## Appendix: Field charging of oxide powder in a corona charger

**Conventions and premises.** SI units are used. A solid sphere of radius $a$ and relative permittivity $k$, with $1\le k<\infty$, rests in a gas of relative permittivity 1. Far from the sphere the field has the constant magnitude $E>0$ and points along $+z$. The polar angle $\theta$ is measured from $+z$ at the centre of the sphere. The ions carry the charge $+e$, have the mobility $b$ and drift with the velocity $b\mathbf E$ of the local field; diffusion is left out. Far upstream their number density is $N_i$. The space charge of the ions is left out of the field near the sphere, and the ion flow is taken as steady at each value of the particle charge $q\ge 0$. Every ion that arrives stays on the sphere, the collected charge is spread uniformly over the surface, and $q$ is treated as continuous. The spheres are so far apart that each one is charged independently. For negative ions, reversing the signs of all charges and of the field leaves the results unchanged in magnitude.

### Problem 1. The uncharged sphere

Find the potential inside and outside the sphere for $q=0$, and the radial field just outside its surface.

**Solution.** The potential obeys Laplace's equation in both regions. The far field, $V\to -Er\cos\theta$, and finiteness at the centre suggest

$$V_{\rm out}=\left(-Er+\frac{B}{r^2}\right)\cos\theta,\qquad V_{\rm in}=-Cr\cos\theta .$$

Continuity of the potential at $r=a$ gives $C=E-B/a^3$. With no free charge on the surface, the normal component of the displacement is continuous, which gives $kC=E+2B/a^3$. Eliminating $C$,

$$k\left(E-\frac{B}{a^3}\right)=E+\frac{2B}{a^3}\quad\Rightarrow\quad B=\beta Ea^3,\qquad \beta=\frac{k-1}{k+2},\qquad C=\frac{3E}{k+2}.$$

All conditions are met, so by the uniqueness theorem this is the solution. The outside field has the components

$$E_r=E\left(1+\frac{2\beta a^3}{r^3}\right)\cos\theta,\qquad E_\theta=-E\left(1-\frac{\beta a^3}{r^3}\right)\sin\theta .$$

At the surface the radial component is

$$E_r(a,\theta)=gE\cos\theta,\qquad g=1+2\beta=\frac{3k}{k+2}.$$

The factor $g$ rises from 1 at $k=1$ towards 3 as $k\to\infty$. Polarisation thus strengthens the radial field at the surface when $k>1$.

### Problem 2. The saturation charge

The sphere now carries a charge $q$. Find the charge $q_s$ at which the field no longer drives ions onto any part of the surface.

**Solution.** The equations are linear, so the field of the uniform surface charge is added to that of Problem 1. By Gauss's law and spherical symmetry this extra field is zero inside and $q/(4\pi\varepsilon_0r^2)$ outside, whatever the value of $k$. Hence

$$E_r(a,\theta)=gE\cos\theta+\frac{q}{4\pi\varepsilon_0a^2}.$$

Positive ions drift inward where $E_r<0$. The most negative value occurs at $\theta=\pi$, the pole that faces the incoming ions. It reaches zero when $q/(4\pi\varepsilon_0a^2)=gE$, so that

$$q_s=4\pi\varepsilon_0a^2gE=12\pi\varepsilon_0a^2E\,\frac{k}{k+2}.$$

With the charged fraction $s=q/q_s$, the surface field takes the compact form

$$E_r(a,\theta)=gE(\cos\theta+s).$$

For $0\le s<1$ the collecting part of the surface is the cap $\cos\theta<-s$. It is a hemisphere at $s=0$ and shrinks to a point as $s\to1$.

### Problem 3. The ion density at the collecting cap

Show that for $0\le s<1$ the ions reach the collecting cap with the density $N_i$ that they have far upstream.

**Solution.** Let $n$ be the local ion density. In steady flow $\nabla\cdot(nb\mathbf E)=0$. Outside the sphere $\nabla\cdot\mathbf E=0$, since the space charge is left out. With constant $b$ this leaves $\mathbf E\cdot\nabla n=0$, so $n$ is constant along each field line. It remains to show that each line that enters the cap comes from far upstream and not from another part of the sphere.

Follow an ion along such a line and define

$$F=r^2E_r=E\left[\left(r^2+\frac{2\beta a^3}{r}\right)\cos\theta+ga^2s\right].$$

The sign of $F$ is the sign of the ion's radial velocity. Since $0\le\beta<1$ and $r\ge a$, the component $E_\theta$ is negative for $0<\theta<\pi$, so $\theta$ decreases with time. At a point where $F=0$ the radial velocity vanishes, and the change of $F$ comes from the change of $\theta$ alone:

$$\frac{dF}{dt}=\frac{\partial F}{\partial\theta}\,\frac{bE_\theta}{r}=bE^2r\left(1+\frac{2\beta a^3}{r^3}\right)\left(1-\frac{\beta a^3}{r^3}\right)\sin^2\theta>0 .$$

An ion that arrives at the cap has $F<0$. If $F$ had been zero earlier, then at the last such moment $F$ would have passed from zero to negative values, which requires $dF/dt\le0$. This contradicts the inequality. Hence $F<0$ along the whole earlier path, and $r$ increases steadily as the path is traced backwards.

The backward path could stay at bounded $r$ only by approaching a point where both field components vanish. Because $\theta$ grows backwards, that point would lie on the axis $\theta=\pi$. There

$$F=E\left[ga^2s-\left(r^2+\frac{2\beta a^3}{r}\right)\right]\le -gEa^2(1-s)<0,$$

because $r^2+2\beta a^3/r$ increases with $r$ for $r\ge a$ and equals $ga^2$ at $r=a$. No such point exists. The same bound shows that the line on the axis itself runs inward all the way. Every line that enters the cap therefore comes from infinity, where $F<0$ requires $\cos\theta\le0$, the upstream side. The density at the cap is $N_i$.

### Problem 4. The charging current

Find the current $I$ onto a sphere with charged fraction $s$, for $0\le s<1$.

**Solution.** The inward current density on the cap is $-eN_ibE_r$. Elsewhere the field points outward or vanishes, and no ions are delivered. With $\mu=\cos\theta$ the surface element integrated over azimuth is $2\pi a^2\,d\mu$, so

$$I=-eN_ib\,2\pi a^2gE\int_{-1}^{-s}(\mu+s)\,d\mu .$$

The substitution $w=\mu+s$ turns the integral into $\int_{-(1-s)}^{0}w\,dw=-(1-s)^2/2$. Therefore

$$I=\pi a^2g\,eN_ibE\,(1-s)^2 .$$

Far upstream the current density is $eN_ibE$. The sphere thus collects the ions that pass through an upstream area $g\pi a^2(1-s)^2$. An uncharged sphere has a collecting area $g$ times its geometric cross-section.

The square has two sources. As charge builds up, the area of the cap, $2\pi a^2(1-s)$, falls in proportion to $1-s$, and so does the mean inward field on it, $gE(1-s)/2$.

### Problem 5. The charging law

The sphere is uncharged at $t=0$. Find $q(t)$ for constant $N_i$, then extend the result to an ion density that varies slowly along the path of the powder while $E$ and $b$ stay constant.

**Solution.** From $q_s=4\pi\varepsilon_0a^2gE$ follows $\pi a^2gE=q_s/(4\varepsilon_0)$. Inserting this in the current gives

$$\frac{dq}{dt}=\frac{eN_ib}{4\varepsilon_0}\,q_s(1-s)^2 .$$

Division by $q_s$ yields

$$\frac{ds}{dt}=\frac{(1-s)^2}{T},\qquad T=\frac{4\varepsilon_0}{eN_ib}.$$

Separating the variables and integrating from $s=0$,

$$\frac{1}{1-s}-1=\frac tT\quad\Rightarrow\quad s=\frac{t}{t+T}.$$

This is Pauthenier's law of field charging:

$$\boxed{\,q(t)=q_s\,\frac{t}{t+T},\qquad q_s=12\pi\varepsilon_0a^2E\,\frac{k}{k+2},\qquad T=\frac{4\varepsilon_0}{eN_ib}\,}$$

The time $T$ is the time to half the saturation charge. It contains neither $a$, $k$ nor $E$. At a fixed time the charge is therefore proportional to $E$ and to $a^2$. The missing fraction, $1-s=T/(t+T)$, decays as a power of time and not exponentially. The time needed for a fraction $s$ is

$$t=T\,\frac{s}{1-s}.$$

If $N_i$ varies slowly enough for the ion flow to remain steady at each moment, the same separation gives

$$s=\frac{X}{1+X},\qquad X=\frac{eb}{4\varepsilon_0}\int_0^tN_i(t')\,dt' .$$

The charge then depends on the accumulated exposure $X$ and not on the order in which dense and dilute ion zones are crossed.

### Problem 6. Silica powder in a corona charger

An exhaust-treatment stage charges silica powder before collecting it. The model particle is a solid sphere of diameter 2 µm in a field of 5 × 10⁵ V/m, and its residence time is 500 ms. The assumed relative permittivity is 4, the assumed ion density is 10⁸ cm⁻³ and the assumed ion mobility is 1.5 cm²/(V s).

(a) Find the saturation charge, the time $T$ and the charge at several times.
(b) Is the residence time long enough for a charged fraction of 0.95?
(c) What fraction is reached if ions fill the charger during half of the residence time and are absent during the other half?
(d) Compare the ion transit time over one radius with $T$, and the field change caused by the ions over one radius with $E$.

**Solution.** (a) The radius is half the diameter, $a=$ 1 µm. The permittivity factor is $g=3k/(k+2)=$ 2. The saturation charge follows as

$$q_s=12\pi\varepsilon_0a^2E\,\frac{k}{k+2},$$

which is 1.11 × 10⁻¹⁶ C, or 694 elementary charges. The charging time $T=4\varepsilon_0/(eN_ib)$ is 14.7 ms. The law of Problem 5 then gives the following charges.

| Time in charger (ms) | Charged fraction $q/q_s$ | Elementary charges $q/e$ |
|---:|---:|---:|
| 5 | 0.253 | 176 |
| 20 | 0.576 | 400 |
| 100 | 0.872 | 605 |
| 500 | 0.971 | 675 |

(b) The required time is $t=Ts/(1-s)$ with $s=$ 0.95, which gives 280 ms. This is shorter than the residence time, so the target is met. At unchanged gas speed, field and ion density, the charger could be shortened to 0.560 of its length and still meet it.

Time in the charger is varied on a logarithmic scale in the plot of the charged fraction $q/q_s$, with the ion density held at 10⁸ cm⁻³ and the ion mobility at 1.5 cm²/(V s). The sphere reaches half of its saturation charge at $T=$ 14.7 ms, but the slow approach to saturation delays the target fraction until 280 ms, still before the end of the residence time.

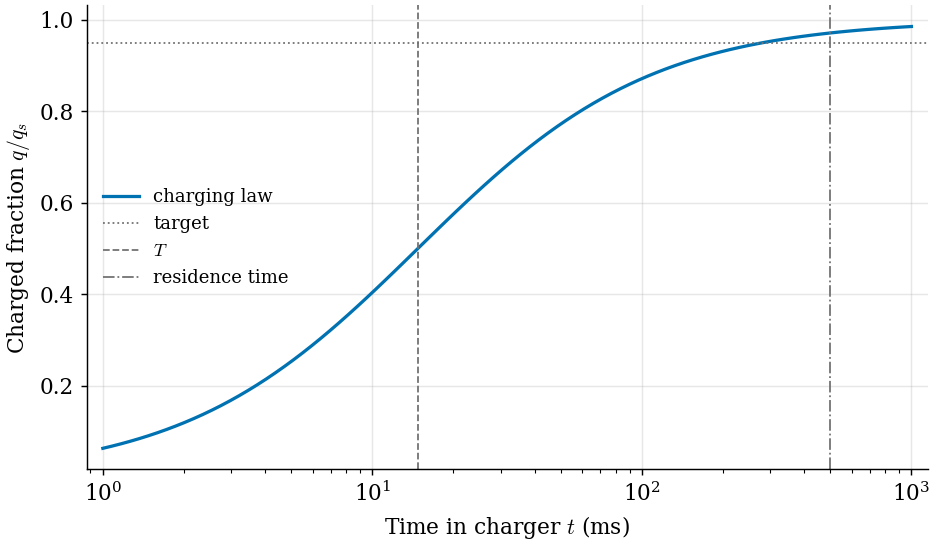

(c) Halving the exposure gives $X=t/(2T)$, with $t$ the full residence time. The charged fraction becomes $X/(1+X)=$ 0.944, compared with 0.971 for ions throughout. The order of the two halves does not matter.

(d) Far from the sphere an ion crosses one radius in the time $a/(bE)$. Its ratio to the charging time is

$$\frac{a/(bE)}{T}=\frac{eN_ia}{4\varepsilon_0E},$$

which is 9.05 × 10⁻⁷. By Gauss's law, a uniform ion density changes a field along one direction by $eN_ia/\varepsilon_0$ over the distance $a$. Relative to $E$ this is four times the same ratio, or 3.62 × 10⁻⁶. Both ratios lie far below 1, which supports the premises of steady ion flow and of a field near the sphere without ion space charge.

For the stated field and the assumed permittivity, ion density and mobility, the model particle leaves the charger with 675 elementary charges, a charge of 1.08 × 10⁻¹⁶ C.